\section*{Lithium compensation error from thermal carriers: limits and scaling}

\textbf{Premises.} A p-type region with uniform, ionised acceptor concentration $N_A$ extends from the lithium-rich contact at $x=0$ to the p contact at $x=W$. The contact at $x=0$ is positive by the voltage $V$, so the field $E=V/W$, taken as uniform, points towards $+x$. Thermal generation $G$ is uniform, recombination is neglected, no holes cross $x=0$ and no electrons cross $x=W$. Lithium donors rearrange until the region is neutral. Cooling then freezes them in place and removes the carriers.

\textbf{Drift law.} Continuity gives $p\mu_pE=Gx$ and $n\mu_nE=G(W-x)$. Neutrality, $N_{\mathrm{Li}}+p=N_A+n$, fixes the error $\delta=N_{\mathrm{Li}}-N_A$:
\begin{equation}
\delta=\frac{GW}{V}\left(\frac{W-x}{\mu_n}-\frac{x}{\mu_p}\right).
\end{equation}

\textbf{Dimensional analysis.} The group $GW^2/(\mu_nV)$ is a concentration. The transport equations are linear in $G$, so $\delta$ is this group times a function of $u=x/W$ and $b=\mu_n/\mu_p$:
\begin{equation}
\delta=\frac{GW^2}{\mu_nV}\,[1-(1+b)u].
\end{equation}
Doubling $W$ at fixed $V$ and $G$ quadruples the error; doubling $V$ halves it.

\textbf{Position and mobility ratio.} Near $u=0$ the error is a donor excess $GW^2/(\mu_nV)$ with relative correction $-(1+b)u$. Near $u=1$ it is an acceptor excess $GW^2/(\mu_pV)$ with relative correction $-(1+1/b)(1-u)$. The sign changes at
\begin{equation}
\frac{x_0}{W}=\frac{1}{1+b}=
\begin{cases}
1-b+\dots, & b\ll1,\\
1/b-1/b^2+\dots, & b\gg1.
\end{cases}
\end{equation}
At the crossover $b=1$ the two end errors have equal magnitude.

\textbf{Generation.} At the p contact $N_{\mathrm{Li}}=N_A(1-\Gamma)$, with $\Gamma=GW^2/(\mu_pVN_A)$. For $\Gamma\ll1$ compensation is nearly complete there. For $\Gamma>1$ neutrality would demand a negative lithium concentration there, so the premise fails.

\textbf{Low voltage.} With diffusion and the Einstein relation, define $\ell=k_BTW/(qV)$. The flux equations give
\begin{align}
p&=\frac{G(x+\ell)}{\mu_pE}+C_pe^{-(W-x)/\ell},\\
n&=\frac{G(W-x+\ell)}{\mu_nE}+C_ne^{-x/\ell},
\end{align}
where the contact concentrations set $C_p$ and $C_n$. For $\ell\ll W$ the exponentials decay away from the contacts, and the interior error shifts by $(GW\ell/V)(1/\mu_n-1/\mu_p)$. The crossover $\ell=W$ lies at $V=k_BT/q$; below it the contact terms extend through the whole region.

\textbf{Thickness after cooling.} Poisson's equation is $dE/dx=q\delta/\varepsilon$. Since $\delta$ falls with $x$, the field is concave and its minimum lies at an end; for $\mu_n>\mu_p$ this is $x=W$. Setting $E(W)=0$ and integrating by parts gives the bias for full depletion:
\begin{equation}
V_d=-\frac{q}{\varepsilon}\int_0^W x\,\delta\,dx
=\frac{qGW^4}{6\varepsilon V}\left(\frac{2}{\mu_p}-\frac{1}{\mu_n}\right).
\end{equation}
At bias $V_b>V_d$ the minimum field is $(V_b/W)(1-V_d/V_b)$. For $V_b=V$, the crossover $V_d=V$ occurs at
\begin{equation}
W_c=\left[\frac{6\varepsilon V^2}{qG(2/\mu_p-1/\mu_n)}\right]^{1/4}.
\end{equation}

\textbf{Numbers.} Take a silicon region with $W=$ 3 mm, drifted at 120 $^\circ$C and 500 V. The model assumes $G=$ 4 × 10¹⁵ cm$^{-3}$\,s$^{-1}$, $\mu_n=$ 700 and $\mu_p=$ 250 cm$^2$\,V$^{-1}$\,s$^{-1}$ at the drift temperature, and $N_A=$ 10¹³ cm$^{-3}$. After cooling to 300 K, $\varepsilon/\varepsilon_0=$ 11.7 (compiled value, Ioffe Institute).

\begin{center}
\begin{tabular}{ll}
Donor excess at $x=0$, drift law & 1.03 × 10⁹ cm$^{-3}$\\
Acceptor excess at $x=W$, drift law & 2.88 × 10⁹ cm$^{-3}$\\
Sign change $x_0$ & 0.789 mm\\
$\Gamma$ & 2.88 × 10⁻⁴\\
Diffusion length scale $\ell$ & 203 nm\\
Voltage for $\ell=W$ & 33.9 mV\\
Voltage for $\Gamma=1$, fixed $G$ & 144 mV\\
Full-depletion bias $V_d$ & 11.0 V\\
Crossover thickness $W_c$ & 7.79 mm
\end{tabular}
\end{center}

In this model the drift voltage exceeds both low-voltage crossovers, and $W<W_c$: the cooled region depletes fully at a bias equal to the drift voltage.

The full-depletion bias $V_d$ is compared with the drift voltage as the thickness $W$ varies, with $V$ held at 500 V and $G$, the mobilities and $\varepsilon$ at the values above. The two meet at $W_c=$ 7.79 mm: a thinner region depletes fully at a bias below the drift voltage, while a thicker one needs a higher bias.

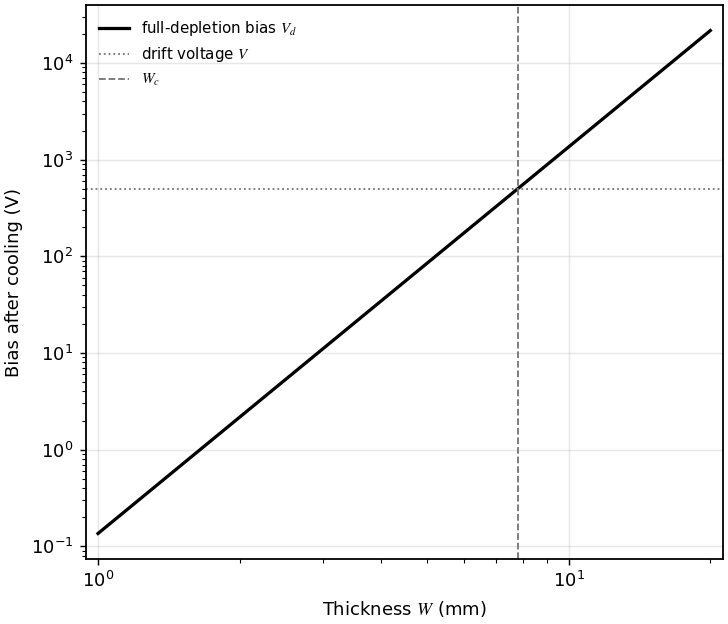

